# Minimum time for metal-safe selective oxide growth

A silicon sidewall is to be oxidised in a mixture of steam and hydrogen while a neighbouring metal stays free of oxide. Steam sets the growth rate of the silicon oxide, and the ratio of steam to hydrogen decides whether the metal can oxidise. At a fixed total pressure these two facts together give a lower bound on the process time.

## Premises and notation

The derivation uses the following premises.

1. The temperature $T$ and the total pressure $P$ are constant. The gas is ideal and consists of H₂O and H₂, so that $p_{\mathrm{H_2O}}+p_{\mathrm{H_2}}=P$.
2. The gas is renewed fast enough that the silicon and the metal both meet the controlled composition. This composition may change with time, in a piecewise continuous way. It is described by the ratio
$$R=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}.$$
3. The silicon surface is flat and bare at $t=0$. The oxide thickness is $x(t)$.
4. Water dissolves in the oxide as whole molecules, in proportion to its partial pressure (Henry's law). It diffuses to the silicon and reacts there in a first-order step. The reverse reaction is left out, and hydrogen does not alter the coefficients.
5. The diffusion profile in the oxide is quasi-steady: at each instant the flux through the oxide equals the flux consumed at the silicon.
6. The metal and its possible oxides are pure solids in their standard states. The metal is called safe when the reaction with steam has a positive Gibbs energy for every one of these oxides.

## Step 1: the growth law

The overall reaction at the silicon is

$$\mathrm{Si}+2\,\mathrm{H_2O}\rightarrow\mathrm{SiO_2}+2\,\mathrm{H_2}.$$

Let $C_s=Kp_{\mathrm{H_2O}}$ be the concentration of water just inside the outer oxide surface, with $K$ the solubility coefficient. Let $C_i$ be the concentration at the silicon. With diffusion coefficient $D$ and interface rate constant $k$, premise 5 reads

$$F=D\,\frac{C_s-C_i}{x}=kC_i .$$

Solving the second equality for $C_i$ gives

$$C_i=\frac{Kp_{\mathrm{H_2O}}}{1+kx/D},\qquad F=\frac{kKp_{\mathrm{H_2O}}}{1+kx/D}.$$

Let $N$ be the number of water molecules consumed per unit volume of oxide formed. The thickness then grows as

$$\frac{dx}{dt}=\frac{F}{N}=\frac{kKp_{\mathrm{H_2O}}}{N\,(1+kx/D)} .$$

Multiplying both sides by $(2D/k)(1+kx/D)=2x+2D/k$ gives

$$(2x+A)\frac{dx}{dt}=b\,p_{\mathrm{H_2O}},\qquad A=\frac{2D}{k},\qquad b=\frac{2DK}{N}. \tag{1}$$

This is the Deal–Grove law with parabolic coefficient $B=b\,p_{\mathrm{H_2O}}$. The length $A$ contains no pressure, so it stays fixed when the gas composition changes. The linear coefficient $B/A$ is therefore proportional to the steam pressure, as $B$ is.

The left side of (1) is the time derivative of $x^2+Ax$. Integration from bare silicon gives

$$x^2+Ax=b\int_0^t p_{\mathrm{H_2O}}(t')\,dt'. \tag{2}$$

Equation (2) holds for a changing gas composition too. The thickness depends on the recipe through one quantity, the time integral of the steam pressure. For constant steam pressure it reduces to $x^2+Ax=b\,p_{\mathrm{H_2O}}\,t$.

## Step 2: the threshold of the metal

Consider one possible oxide of the metal M, formed by

$$m\,\mathrm{M}+n\,\mathrm{H_2O}\rightarrow\mathrm{M}_m\mathrm{O}_n+n\,\mathrm{H_2}.$$

Let $\Delta g^\circ$ be the standard Gibbs energy of this reaction per formula unit of oxide. The solids contribute their standard values. Each gas contributes a term $k_BT\ln(p/p^\circ)$ per molecule, where $p^\circ$ is the standard pressure. Hence

$$\Delta g=\Delta g^\circ+nk_BT\ln\frac{p_{\mathrm{H_2}}}{p^\circ}-nk_BT\ln\frac{p_{\mathrm{H_2O}}}{p^\circ}
=\Delta g^\circ-nk_BT\ln R .$$

The standard pressure cancels because the reaction releases as many gas molecules as it consumes. Define the threshold of this oxide by

$$R_{\mathrm{ox}}=\exp\!\left(\frac{\Delta g^\circ}{nk_BT}\right). \tag{3}$$

Then $\Delta g^\circ=nk_BT\ln R_{\mathrm{ox}}$, and

$$\Delta g=nk_BT\ln\frac{R_{\mathrm{ox}}}{R}.$$

This is positive when $R<R_{\mathrm{ox}}$ and negative when $R>R_{\mathrm{ox}}$. If the metal has several possible oxides, every $\Delta g$ must be positive. This is the case exactly when $R$ lies below the smallest of their thresholds. Call that smallest value $R_c$. The condition for a safe metal during the whole process is

$$R(t')<R_c\qquad\text{for } 0\le t'\le t. \tag{4}$$

The total pressure does not appear in (4). Raising $P$ at fixed $R$ leaves the safety condition unchanged.

## Step 3: the largest safe steam pressure

The definition of $R$ gives $p_{\mathrm{H_2}}=p_{\mathrm{H_2O}}/R$. Inserting this in the sum of the partial pressures yields

$$p_{\mathrm{H_2O}}\left(1+\frac1R\right)=P
\quad\Longrightarrow\quad
p_{\mathrm{H_2O}}=P\,\frac{R}{1+R}. \tag{5}$$

The derivative with respect to the ratio is

$$\frac{dp_{\mathrm{H_2O}}}{dR}=\frac{P}{(1+R)^2}>0 ,$$

so the steam pressure rises with $R$. Condition (4) is therefore equivalent to

$$p_{\mathrm{H_2O}}(t')<P\,\frac{R_c}{1+R_c}. \tag{6}$$

The threshold $R_c$ compares steam with hydrogen. The corresponding fraction of steam in the whole gas is $R_c/(1+R_c)$. Using $R_cP$ as the steam pressure would overstate it by the factor $1+R_c$, and would understate the process time by the same factor.

## Step 4: the bound on the time

Insert (6) into the integral in (2). The integrand is below the constant on the right of (6) at every instant, so for $t>0$

$$x^2+Ax<bP\,\frac{R_c}{1+R_c}\,t .$$

All factors on the right are positive. Solving for the time gives

$$\boxed{\,t>t_{\min}=\frac{(x^2+Ax)(1+R_c)}{bP\,R_c}\,} \tag{7}$$

The bound covers every safe recipe at the given temperature and total pressure, including recipes that vary the gas composition during growth.

## Step 5: the bound cannot be raised

A lower bound is useful for planning when recipes exist that come close to it. Choose a constant ratio $R$. Equations (2) and (5) give the process time

$$t(R)=\frac{(x^2+Ax)(1+R)}{bP\,R}. \tag{8}$$

Suppose the planned time is $t=(1+\delta)\,t_{\min}$ with $\delta>0$. Equating this to (8) and cancelling the common factors leaves

$$1+\frac1R=(1+\delta)\left(1+\frac1{R_c}\right).$$

Subtracting 1 from both sides and inverting gives the required ratio:

$$R=\frac{R_c}{1+\delta(1+R_c)}. \tag{9}$$

This ratio is below $R_c$ for every positive $\delta$, so the recipe is safe. Since $\delta$ can be chosen as small as desired, $t_{\min}$ is the greatest lower bound. It is approached but not reached, because $R=R_c$ is excluded by (4). If equilibrium at $R=R_c$ is also accepted as safe, the sign $>$ in (7) becomes $\ge$, and the constant recipe $R=R_c$ attains the minimum.

## Consequences for recipe design

**Safety margin.** Let the ratio be held at $R=fR_c$ with $0<f<1$. Dividing (8) by (7) gives the price of the margin in time:

$$\frac{t}{t_{\min}}=\frac{1+fR_c}{f(1+R_c)}. \tag{10}$$

For $f=1/2$ this factor is $(2+R_c)/(1+R_c)$, which lies between 1 and 2. Halving the ratio thus less than doubles the time, because the steam pressure in (5) falls by less than half.

**Ramped steam.** Let the ratio rise linearly from zero towards the threshold, $R(t')=R_ct'/t$, and let the process stop as the threshold is reached. With $s=t'/t$, the integral in (2) becomes

$$\int_0^t p_{\mathrm{H_2O}}\,dt'=Pt\int_0^1\frac{R_cs}{1+R_cs}\,ds
=Pt\left[1-\frac{\ln(1+R_c)}{R_c}\right].$$

The last step follows from writing the integrand as $1-1/(1+R_cs)$. The time needed for the thickness $x$ is

$$t_{\mathrm{ramp}}=\frac{x^2+Ax}{bP\left[1-\ln(1+R_c)/R_c\right]}. \tag{11}$$

For $R_c\to0$ the ratio $t_{\mathrm{ramp}}/t_{\min}$ tends to 2. In that limit the steam pressure is proportional to $R$, and its average over the ramp is half its final value.

**Uncertain threshold.** Taking the logarithm of (7) and differentiating at fixed $x$, $A$, $b$ and $P$ gives

$$\frac{d\ln t_{\min}}{d\ln R_c}=\frac{R_c}{1+R_c}-1=-\frac{1}{1+R_c}. \tag{12}$$

A small relative decrease of the threshold therefore lengthens the minimum time by a smaller relative amount.

**Diluted gas.** Suppose an inert gas with constant partial pressure $p_{\mathrm{in}}<P$ is added at fixed total pressure. Steam and hydrogen then share $P-p_{\mathrm{in}}$, and this difference replaces $P$ in (5) to (7). The minimum time grows by the factor $P/(P-p_{\mathrm{in}})$. The threshold $R_c$ is unchanged, since the inert gas takes no part in the metal reaction.

**Total pressure.** At fixed temperature and thickness, (7) gives $t_{\min}\propto1/P$. Doubling the total pressure halves the minimum time within the stated premises, while the permitted ratio stays the same.

## Numerical illustration: a thin sidewall oxide beside tungsten

A model gate stack has a flat silicon sidewall next to a tungsten electrode. The target is 5 nm of oxide at 850 °C, or 1123.15 K, and a total pressure of 1 atm. Three model parameters are assumed:

- The standard Gibbs energy of the metal reaction per water molecule, $\Delta g^\circ/n$, is assumed to be −0.09 eV for the oxide with the smallest threshold.
- The steam coefficient $b$ is assumed to be 40 nm² s⁻¹ atm⁻¹.
- The length $A$ is assumed to be 1500 nm.

The results below belong to this model. They are not measured properties of tungsten or silicon.

**Threshold.** Equation (3) gives $R_c$ = 0.395. By (6), the steam fraction of the gas must stay below 28.3 %.

**Growth requirement.** The thickness enters through $x^2+Ax$ = 7525 nm². The quadratic term supplies 0.33 % of this sum, so the linear term governs the time in this model.

**Minimum time.** Equation (7) gives $t_{\min}$ = 665 s. The table compares it with three other cases for the same thickness, temperature and total pressure.

| Case | Time (s) | Metal safe in the model? |
|---|---:|---|
| Pure steam, from (2) | 188 | no |
| Lower bound, from (7) | 665 | limit of safe recipes |
| Constant $R=R_c/2$, from (8) | 1140 | yes |
| Linear ramp to $R_c$, from (11) | 1200 | yes, until the threshold is reached at the end |

The constant recipe at half the threshold takes 1.72 times the minimum time. It finishes sooner than the ramp, although its ratio never exceeds half the threshold.

The process time falls as the ratio of steam to hydrogen rises, and it comes down to the lower bound $t_{\min}$ just where the ratio reaches the threshold $R_c$. Safe recipes lie to the left of the threshold, where the curve stays above the bound; the shorter times to the right are closed to them. The curve is (8) for a constant ratio $R$, with the thickness held at 5 nm, the temperature at 850 °C, the total pressure at 1 atm, and the assumed values $b$ = 40 nm² s⁻¹ atm⁻¹ and $A$ = 1500 nm.

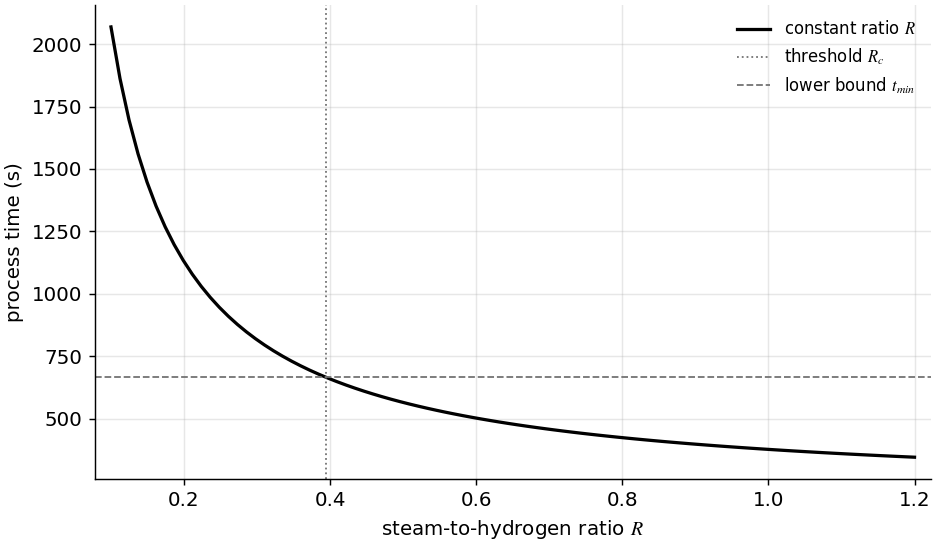

**Effect of an uncertain Gibbs energy.** If $\Delta g^\circ/n$ is lower by 10 meV, (3) gives the threshold 0.356, and the minimum time rises to 717 s. The recipe at half the original threshold remains safe, because its ratio of 0.197 is still below the lowered threshold.